\section*{Inferring a sidewall potential difference from ion landing positions}

\textbf{Lecturer:} A beam of CF$_3^+$ ions enters a dielectric slit of width $w=100$ nm and depth $d=Aw$, with $A=50$. Let $z$ run from the entrance to the floor, and let $x$ run from the centre line towards the right wall. The potential of the left wall minus that of the right wall is $\Delta V$. The ions enter at $x=0$ with slope $s=v_x/v_z$. Both $\Delta V$ and $s$ are unknown. The table gives the landing position $x$ on the floor for five values of $V_i$, where $eV_i$ is the kinetic energy of the axial motion at the entrance. The readings are made for this exercise and rounded to one decimal.

\begin{center}
\begin{tabular}{ccc}
\hline
$V_i$ (V) & $u=V_0/V_i$ & $x$ (nm)\\
\hline
5000 & 1.000 & 40.9\\
6250 & 0.800 & 33.6\\
8000 & 0.625 & 28.0\\
10000 & 0.500 & 24.8\\
20000 & 0.250 & 16.0\\
\hline
\end{tabular}
\end{center}

Here $V_0=5000$ V, the value for the beam of lowest energy. Each reading has an independent error of zero mean and standard deviation $\sigma=0.5$ nm, rounding included. The energies and the slit dimensions are taken as exact.

\textbf{Student:} I have one unknown voltage and a reading at the lowest energy. Why isn't that reading enough?

\textbf{Lecturer:} Write down the path first. Take each wall at a uniform potential, so that the field between them is $E_x=\Delta V/w$ from $z=0$ to $z=d$, with no axial component. Newtonian mechanics for an ion of mass $m$ and charge $+e$ then gives
\begin{equation}
v_z=\sqrt{\frac{2eV_i}{m}},\qquad
x(t)=s\,v_z t+\frac{e\,\Delta V}{2mw}\,t^2 .
\end{equation}
Insert $t=z/v_z$:
\begin{equation}
x(z)=s z+\frac{\Delta V\,z^2}{4wV_i}. \label{path}
\end{equation}

\textbf{Student:} The mass has gone. Shouldn't a heavy ion such as CF$_3^+$ be harder to deflect?

\textbf{Lecturer:} Its acceleration is proportional to $1/m$, but at fixed energy the square of its flight time is proportional to $m$. The product doesn't depend on $m$.

Now put $z=d$ in \eqref{path}. A single reading fixes one combination of $s$ and $\Delta V$. If you set $s=0$, the reading at the lowest energy gives $\Delta V=3.27$ V. The other energies test that choice, because the tilt term doesn't depend on $V_i$ and the field term does:
\begin{equation}
x=a+bu,\qquad a=sd,\qquad b=\frac{A^2w\,\Delta V}{4V_0}. \label{line}
\end{equation}

\textbf{Student:} That needs the same $\Delta V$ in all five runs. Dielectric walls can collect charge.

\textbf{Lecturer:} So we state it as a premise: the wall potentials and the entrance slope are the same for all five readings. Under that premise the data lie on a straight line in $u$, apart from their errors.

\textbf{Student:} Two points fix a line. Why not use the lowest and the highest energy and stop?

\textbf{Lecturer:} You could, and we'll compare the errors. First minimise $S=\sum_i(x_i-a-bu_i)^2$ over all five readings, with $n$ their number. Setting $\partial S/\partial a$ and $\partial S/\partial b$ to zero gives
\begin{equation}
b=\frac{\sum_i(u_i-\bar u)x_i}{Q},\qquad
a=\bar x-b\bar u,\qquad
Q=\sum_i(u_i-\bar u)^2, \label{fit}
\end{equation}
where bars denote means over the readings. With $\bar u=0.635$ and $Q=0.327$, the table yields $b=32.67$ nm and $a=7.91$ nm. Solving \eqref{line} for the parameters,
\begin{equation}
\Delta V=\kappa b,\qquad \kappa=\frac{4V_0}{A^2w},\qquad s=\frac{a}{Aw}.
\end{equation}
The results are $\Delta V=2.61$ V and a slope of 1.58 nm sideways per $\mu$m of depth.

\textbf{Student:} How far can I trust the second decimal of the voltage?

\textbf{Lecturer:} Follow the errors through \eqref{fit}. The coefficient of $x_i$ in $b$ is $(u_i-\bar u)/Q$. Independent errors add in variance, so
\begin{equation}
\sigma_b^2=\sigma^2\sum_i\frac{(u_i-\bar u)^2}{Q^2}=\frac{\sigma^2}{Q},
\qquad \sigma_{\Delta V}=\frac{\kappa\sigma}{\sqrt Q}.
\end{equation}
This gives $\sigma_{\Delta V}=0.070$ V. Your two-point method divides the difference of two readings by $1-u_5$, where $u_5$ belongs to the highest energy. Its standard error is $\sqrt2\,\kappa\sigma/(1-u_5)=0.075$ V, which is larger. It also leaves no residuals with which to test the line.

\textbf{Student:} And do the five readings pass that test?

\textbf{Lecturer:} For a correct line with these errors, the expected value of $S_{\min}/\sigma^2$ is $n-2=3$. The data give 2.89, so the scatter doesn't exceed its expected size.

The landing position $x$ on the floor is plotted against $u=V_0/V_i$ for the slit with $w=100$ nm and $A=50$, together with the fitted line and the line for $s=0$ through the reading at the lowest energy. The readings follow the fitted line, which meets the axis $u=0$ at $a=7.91$ nm. The line for $s=0$ passes below the other four readings, and at the highest energy it is too low by 5.8 nm.

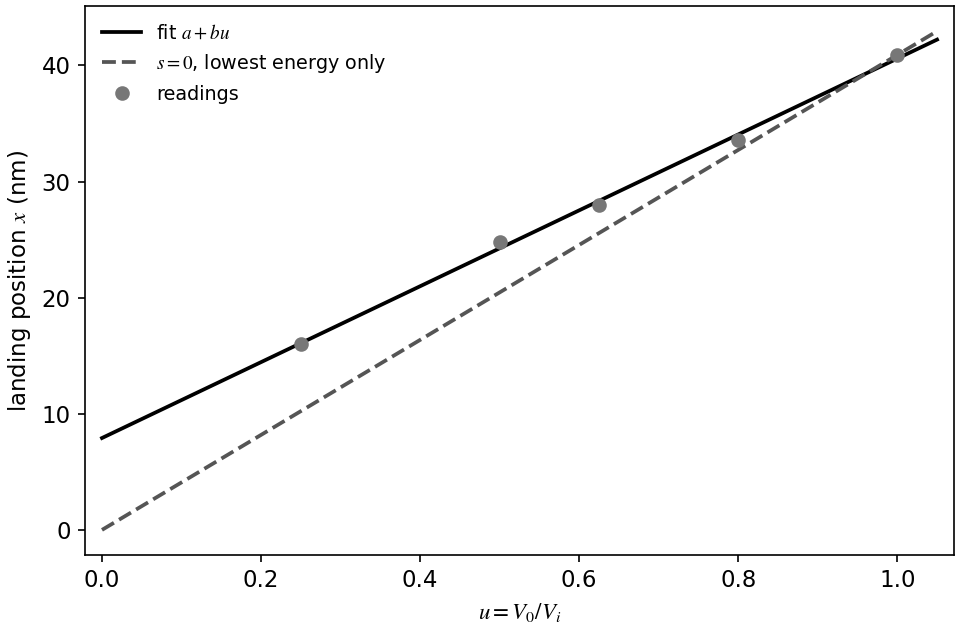

For the slope we need the error of $a$. The mean $\bar x$ and $b$ are uncorrelated, because their covariance is $(\sigma^2/n)\sum_i(u_i-\bar u)/Q=0$. Any point on the fitted line can be written as $a+bu=\bar x+b(u-\bar u)$, hence
\begin{equation}
\operatorname{var}(a+bu)=\sigma^2\left[\frac1n+\frac{(u-\bar u)^2}{Q}\right]. \label{var}
\end{equation}
At $u=0$ this is $\sigma_a^2$. Dividing $\sigma_a$ by $d$ gives a standard error of 0.12 nm per $\mu$m for the slope.

\textbf{Student:} You call the intercept a tilt. What if the beam entered off centre, at $x_0$?

\textbf{Lecturer:} Then $a=x_0+sd$, and readings at one depth can't separate the two terms. The slope we quoted rests on $x_0=0$. The voltage doesn't, since it comes from $b$ alone.

\textbf{Student:} Now the practical question. How much more charging can the beam of lowest energy take before it misses the floor?

\textbf{Lecturer:} Keep the inferred slope and let $\Delta V$ grow. Both $s$ and $\Delta V$ are positive, so $x(z)$ in \eqref{path} rises steadily. The ion meets the right wall before the floor when the parabola has $x(d)>w/2$, that is, when $\Delta V$ exceeds
\begin{equation}
\Delta V_c=\frac{4V_0}{A^2}\left(\frac12-\frac{a}{w}\right)=\kappa\left(\frac w2-a\right). \label{crit}
\end{equation}
For $a=0$ this is $2V_0/A^2=4.00$ V. With the inferred tilt it is 3.37 V. The margin is
\begin{equation}
M=\Delta V_c-\Delta V=\kappa\left(\frac w2-a-b\right), \label{margin}
\end{equation}
which comes to 0.75 V.

\textbf{Student:} For its error I'd add the variances of $a$ and $b$ and multiply the root by $\kappa$. That makes 0.085 V.

\textbf{Lecturer:} That sum would require $a$ and $b$ to be uncorrelated. From $a=\bar x-b\bar u$ their covariance is $-\bar u\sigma^2/Q$, which is negative: a steeper line has a lower intercept. The margin contains $a+b$, the fitted line at $u=1$, so \eqref{var} gives
\begin{equation}
\sigma_M=\kappa\sigma\sqrt{\frac1n+\frac{(1-\bar u)^2}{Q}} .
\end{equation}
The value is 0.031 V, smaller than yours.

\textbf{Student:} So the answer is $\Delta V=2.61\pm0.07$ V, with a margin of $0.75\pm0.03$ V. And my one-reading value was too high because it counted the tilt as field.

\textbf{Lecturer:} Yes. By \eqref{line}, setting $s=0$ adds $\kappa a=0.63$ V to the voltage; the rest of the difference is $\kappa$ times the residual of that one reading.